\section{Generalised integral charge-control relation}

\subsection{Statement and conventions}

Let $x$ run from the emitter side to the collector side of a one-dimensional npn transistor of uniform cross-section $A$ and uniform temperature $T$. The elementary charge is $q>0$, and $V_T=k_{\mathrm B}T/q$. The transfer current $I$ is positive when electrons travel from emitter to collector. A prime denotes $d/dx$. The electron density is $n$, the hole density $p$, the electron diffusion coefficient $D_n$ and the effective intrinsic density $n_{ie}$. All four are positive functions of $x$.

The quasi-Fermi potentials $\varphi_n$ and $\varphi_p$ are defined by
\begin{equation}
n=n_{ie}\,e^{(\psi-\varphi_n)/V_T},\qquad
p=n_{ie}\,e^{(\varphi_p-\psi)/V_T},
\label{eq:boltz}
\end{equation}
where $-q\psi$ is the energy of the local intrinsic level. The density $n_{ie}$ carries any variation of the band gap and of the densities of states.

The device is in steady state, and net recombination between two points $x_E<x_C$ is neglected. The electron and hole current densities are then each uniform between these points. A second premise sets the hole current density to zero. It is separate from the first, because a uniform current density need not vanish. Zero hole current makes $\varphi_p$ uniform, and the junction potentials are
\begin{equation}
V_{BE}=\varphi_p-\varphi_n(x_E),\qquad
V_{BC}=\varphi_p-\varphi_n(x_C).
\label{eq:vdef}
\end{equation}
Under these premises,
\begin{equation}
I=\frac{qA\left(e^{V_{BE}/V_T}-e^{V_{BC}/V_T}\right)}
{\displaystyle\int_{x_E}^{x_C}\frac{p}{D_n n_{ie}^2}\,dx}.
\label{eq:giccr}
\end{equation}
The hole density in the integral is the one present under bias. In high injection it therefore includes the holes that accompany the injected electrons.

\subsection{First derivation: integration of the quasi-Fermi gradient}

The conventional electron current density along $+x$ is
\begin{equation}
J_n=-q\mu_n n\varphi_n',\qquad \mu_n=\frac{D_n}{V_T},
\label{eq:jn}
\end{equation}
where the second equality is the Einstein relation for Boltzmann statistics. By the sign convention for $I$,
\begin{equation}
I=-AJ_n.
\label{eq:sign}
\end{equation}

Let $\varphi_B$ be a constant reference potential, and let $\varphi_p$ vary with $x$ for the moment. Define
\begin{equation}
Z(x)=e^{(\varphi_B-\varphi_n)/V_T}.
\label{eq:zdef}
\end{equation}
Differentiation gives $Z'=-Z\varphi_n'/V_T$, so that $-\varphi_n'=V_TZ'/Z$. Equation~(\ref{eq:jn}) becomes
\begin{equation}
J_n=qD_n\frac{n}{Z}\,Z'.
\label{eq:jz}
\end{equation}
The first part of Eq.~(\ref{eq:boltz}) gives $n/Z=n_{ie}e^{(\psi-\varphi_B)/V_T}$. The second part gives $e^{\psi/V_T}=n_{ie}e^{\varphi_p/V_T}/p$. Together they remove $\psi$:
\begin{equation}
J_n=qD_n\frac{n_{ie}^2}{p}\,
e^{(\varphi_p-\varphi_B)/V_T}\,Z'.
\label{eq:local}
\end{equation}

Move all factors except $qZ'$ to the left and integrate from $x_E$ to $x_C$. Since $J_n$ is uniform, it leaves the integral:
\begin{equation}
J_n\int_{x_E}^{x_C}
\frac{e^{(\varphi_B-\varphi_p)/V_T}\,p}{D_n n_{ie}^2}\,dx
=q\left[Z(x_C)-Z(x_E)\right].
\label{eq:weighted}
\end{equation}
This form holds for a varying hole quasi-Fermi potential, which enters as a weight on the hole density.

The hole current density is $J_p=-q\mu_p p\varphi_p'$, with hole mobility $\mu_p>0$. With $J_p=0$ and $p>0$ it follows that $\varphi_p'=0$. Choose $\varphi_B=\varphi_p$. The weight becomes one, and Eq.~(\ref{eq:vdef}) gives $Z(x_E)=e^{V_{BE}/V_T}$ and $Z(x_C)=e^{V_{BC}/V_T}$. Hence
\begin{equation}
J_n\int_{x_E}^{x_C}\frac{p}{D_n n_{ie}^2}\,dx
=q\left(e^{V_{BC}/V_T}-e^{V_{BE}/V_T}\right).
\label{eq:jfinal}
\end{equation}
Equation~(\ref{eq:sign}) reverses the sign and supplies the area, which yields Eq.~(\ref{eq:giccr}).

The integration applies to any pair of points between which the premises hold. If a limit is moved, the junction potential at that limit must be taken at the new point.

\subsection{Second derivation: the collection probability}

This derivation follows single electrons and uses an adjoint equation. Let $\Gamma$ be the electron particle flux along $+x$, so that $I=qA\Gamma$. It consists of drift with velocity $v$ and diffusion:
\begin{equation}
\Gamma=vn-D_n n'.
\label{eq:flux}
\end{equation}

\paragraph{Drift velocity from the hole balance.}
Let $E_C$ and $E_V$ be the band-edge energies, and let $N_C$ and $N_V$ be the effective densities of states, with logarithms taken of their values in one fixed unit. The effective potential energies of electrons and holes are
\begin{equation}
U_n=E_C-k_{\mathrm B}T\ln N_C,\qquad
U_p=-E_V-k_{\mathrm B}T\ln N_V.
\label{eq:energies}
\end{equation}
Because $n_{ie}^2=N_CN_Ve^{-(E_C-E_V)/k_{\mathrm B}T}$, their sum is
\begin{equation}
U_n+U_p=-k_{\mathrm B}T\ln n_{ie}^2.
\label{eq:sum}
\end{equation}
An electrostatic potential shifts $E_C$ and $E_V$ equally and cancels from this sum, so Eq.~(\ref{eq:sum}) also holds under bias.

The flux (\ref{eq:flux}) must vanish for the Boltzmann density $n\propto e^{-U_n/k_{\mathrm B}T}$, which requires $v=-D_nU_n'/k_{\mathrm B}T$. The same argument for holes, now with their actual flux equal to zero, gives $p'/p=-U_p'/k_{\mathrm B}T$. Differentiating Eq.~(\ref{eq:sum}) and inserting both results gives
\begin{equation}
\frac{v}{D_n}=\left(\ln n_{ie}^2\right)'+\frac{U_p'}{k_{\mathrm B}T}
=\left(\ln\frac{n_{ie}^2}{p}\right)'.
\label{eq:drift}
\end{equation}

\paragraph{Adjoint equation.}
Let $u(x)$ be the probability that an electron at $x$ reaches $x_C$ before it reaches $x_E$. Then $u(x_E)=0$ and $u(x_C)=1$. For the diffusion process with flux (\ref{eq:flux}), the displacement in a short time $\tau$ has mean $(v+D_n')\tau$ and mean square $2D_n\tau$ to first order in $\tau$. The probability $u$ at the starting point equals its average over the displaced positions. Expansion to first order in $\tau$ gives $(v+D_n')u'+D_nu''=0$, or
\begin{equation}
vu'+\left(D_nu'\right)'=0.
\label{eq:adjoint}
\end{equation}
With Eq.~(\ref{eq:drift}) this reads
\begin{equation}
\left(\ln D_nu'\right)'=-\frac{v}{D_n}
=\left(\ln\frac{p}{n_{ie}^2}\right)'.
\label{eq:logu}
\end{equation}
Hence $D_nu'=Cp/n_{ie}^2$ with a constant $C$. The two boundary values of $u$ fix it:
\begin{equation}
1=\int_{x_E}^{x_C}u'\,dx
=C\int_{x_E}^{x_C}\frac{p}{D_nn_{ie}^2}\,dx.
\label{eq:norm}
\end{equation}

\paragraph{A quantity uniform in space.}
Consider $M=D_nu'n+u\Gamma$. Neglected recombination makes $\Gamma'=0$. With Eqs.~(\ref{eq:flux}) and (\ref{eq:adjoint}),
\begin{equation}
M'=\left(D_nu'\right)'n+D_nu'n'+u'\Gamma
=-vu'n+D_nu'n'+u'\left(vn-D_nn'\right)=0.
\label{eq:invariant}
\end{equation}
Thus $M$ has the same value at both ends. At $x_E$ the term $u\Gamma$ vanishes, and at $x_C$ it equals $\Gamma$. Therefore
\begin{equation}
\Gamma=\left.D_nu'n\right|_{x_E}-\left.D_nu'n\right|_{x_C}
=C\left(\left.\frac{pn}{n_{ie}^2}\right|_{x_E}
-\left.\frac{pn}{n_{ie}^2}\right|_{x_C}\right).
\label{eq:gammaend}
\end{equation}
Equations~(\ref{eq:boltz}) and (\ref{eq:vdef}), applied at the two end points, turn the products into $e^{V_{BE}/V_T}$ and $e^{V_{BC}/V_T}$. Substitution of $C$ from Eq.~(\ref{eq:norm}) and multiplication by $qA$ give Eq.~(\ref{eq:giccr}).

The integrand of the charge-control relation, divided by the whole integral, is thus the slope of the collection probability.

\subsection{A silicon base in high injection}

Take $x_E=0$ and $x_C=W$ as the edges of a quasi-neutral base with uniform, fully ionised acceptor density $N_A$, uniform $D_n$ and uniform $n_{ie}$. Neutrality gives $p=n+N_A$, so $p$ exceeds $N_A$ wherever electrons are present. The subscripts $E$ and $C$ on densities denote the two edges. The product condition $n_j(n_j+N_A)=n_{ie}^2e^{V_{Bj}/V_T}$ has the positive root
\begin{equation}
n_j=\frac{2n_{ie}^2e^{V_{Bj}/V_T}}
{N_A+\sqrt{N_A^2+4n_{ie}^2e^{V_{Bj}/V_T}}},\qquad j=E,C.
\label{eq:edge}
\end{equation}

Here Eq.~(\ref{eq:drift}) reduces to $v=-D_nn'/p$. The flux and its integral over the base are
\begin{equation}
\Gamma=-D_n\frac{2n+N_A}{n+N_A}\,n',\qquad
\frac{\Gamma W}{D_n}=2(n_E-n_C)-N_A\ln\frac{p_E}{p_C}.
\label{eq:direct}
\end{equation}
Integration from the emitter edge to an interior point gives the position at which the density is $n$:
\begin{equation}
x(n)=\frac{D_n}{\Gamma}\left[2(n_E-n)
-N_A\ln\frac{n_E+N_A}{n+N_A}\right].
\label{eq:position}
\end{equation}
For $n_E>n_C$ the density falls monotonically, and the area under the hole profile is
\begin{equation}
\int_0^Wp\,dx=Wp_C+\int_{n_C}^{n_E}x(n)\,dn
=\frac{D_n}{\Gamma}\left(n_Ep_E-n_Cp_C\right).
\label{eq:area}
\end{equation}
The last form is Eq.~(\ref{eq:giccr}) solved for the hole integral, so the directly integrated flux satisfies the charge-control relation.

For a numerical model let $T=$ 300~K, $V_{BE}=$ 0.9~V, $V_{BC}=$ 0~V, $W=$ 1000~nm and $N_A=$ 10¹⁷~cm$^{-3}$. The assumed transport parameters are $n_{ie}=$ 10¹⁰~cm$^{-3}$ and $D_n=$ 20~cm$^2$/s. Equation~(\ref{eq:edge}) gives $n_E/N_A=$ 3.16, so the injected density at the emitter edge exceeds the doping. The mean hole density is 2.69 times $N_A$, and the transfer current density $I/A$ is 157~A/mm$^2$. Replacing $p$ by $N_A$ in the integral would multiply this model current by 2.69.

Neutrality can be tested against Poisson's equation. Zero hole current gives the field $\mathcal E=V_Tp'/p$. With Eq.~(\ref{eq:direct}), the ratio of the implied space charge to the hole charge is
\begin{equation}
\frac{\varepsilon_r\varepsilon_0\mathcal E'}{qp}
=-\frac{2\varepsilon_r\varepsilon_0V_T}{q}
\left(\frac{\Gamma}{D_n}\right)^2\frac{1}{(2n+N_A)^3}.
\label{eq:neutral}
\end{equation}
Its magnitude is largest where $n$ is smallest, at the collector edge. With the compiled static dielectric constant of silicon, $\varepsilon_r=$ 11.7 (Ioffe Institute), it is 0.80\,\% there.

In the limit $n_E/N_A\to\infty$ at fixed $n_C/N_A$, Eq.~(\ref{eq:edge}) gives $n_E\to n_{ie}e^{V_{BE}/2V_T}$, and Eq.~(\ref{eq:direct}) gives
\begin{equation}
I\to\frac{2qAD_nn_{ie}}{W}\,e^{V_{BE}/2V_T}.
\label{eq:limit}
\end{equation}
The hole integral then grows as $e^{V_{BE}/2V_T}$ and cancels half of the exponent in the numerator of Eq.~(\ref{eq:giccr}).

This halving of the exponent appears as a change of slope when $I/A$ of the quasi-neutral model is plotted against $V_{BE}$, with $T=$ 300~K, $V_{BC}=$ 0~V, $W=$ 1000~nm, $N_A=$ 10¹⁷~cm$^{-3}$, $n_{ie}=$ 10¹⁰~cm$^{-3}$ and $D_n=$ 20~cm$^2$/s held fixed. The full result leaves the line for $p=N_A$ and bends towards the limit of Eq.~(\ref{eq:limit}). The two approximations cross near $V_{BE}=$ 0.87~V, where the full current lies below both.

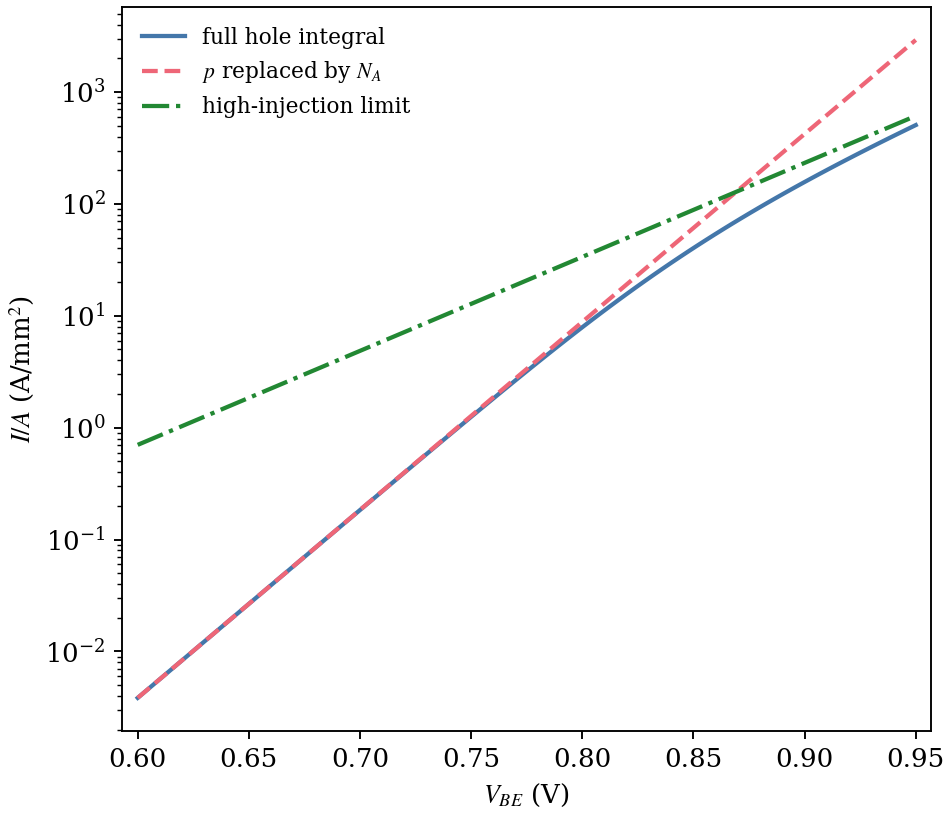

\subsection{What each route assumes}

\paragraph{Premises shared by both routes.}
Both routes take one-dimensional steady transport at uniform temperature, no net recombination between $x_E$ and $x_C$, zero hole current there, and Boltzmann statistics with the Einstein relation. Both evaluate the junction potentials at the limits of the integral. Neither derivation of Eq.~(\ref{eq:giccr}) uses neutrality, uniform doping or a low injection level. Neutrality and uniform parameters enter with the high-injection model.

\paragraph{First route.}
The quasi-Fermi gradient is taken as the driving force of the electron current, so $\varphi_n$ is defined at every point of the path. Zero hole current enters at the last stage, where it sets the weight in Eq.~(\ref{eq:weighted}) to one. Without that premise the weighted relation remains, with both junction potentials referred to the constant $\varphi_B$.

\paragraph{Second route.}
The electron flux is taken as drift plus diffusion, and the drift velocity is fixed by the requirement that a Boltzmann distribution carries no flux. Zero hole current enters at the start, where it replaces the force on electrons by gradients of $p$ and $n_{ie}$. The electron quasi-Fermi potential is needed at the two end points, to express the products $pn$ through the junction potentials.

The probabilistic reading of $u$ assumes that a single electron diffuses in the fixed steady profiles of $v$ and $D_n$. In high injection the profile of $v$ depends on the bias through $p$, and so does $u$. The algebra from Eq.~(\ref{eq:logu}) onwards needs less: a function $u$ that satisfies Eq.~(\ref{eq:adjoint}) and has the stated boundary values.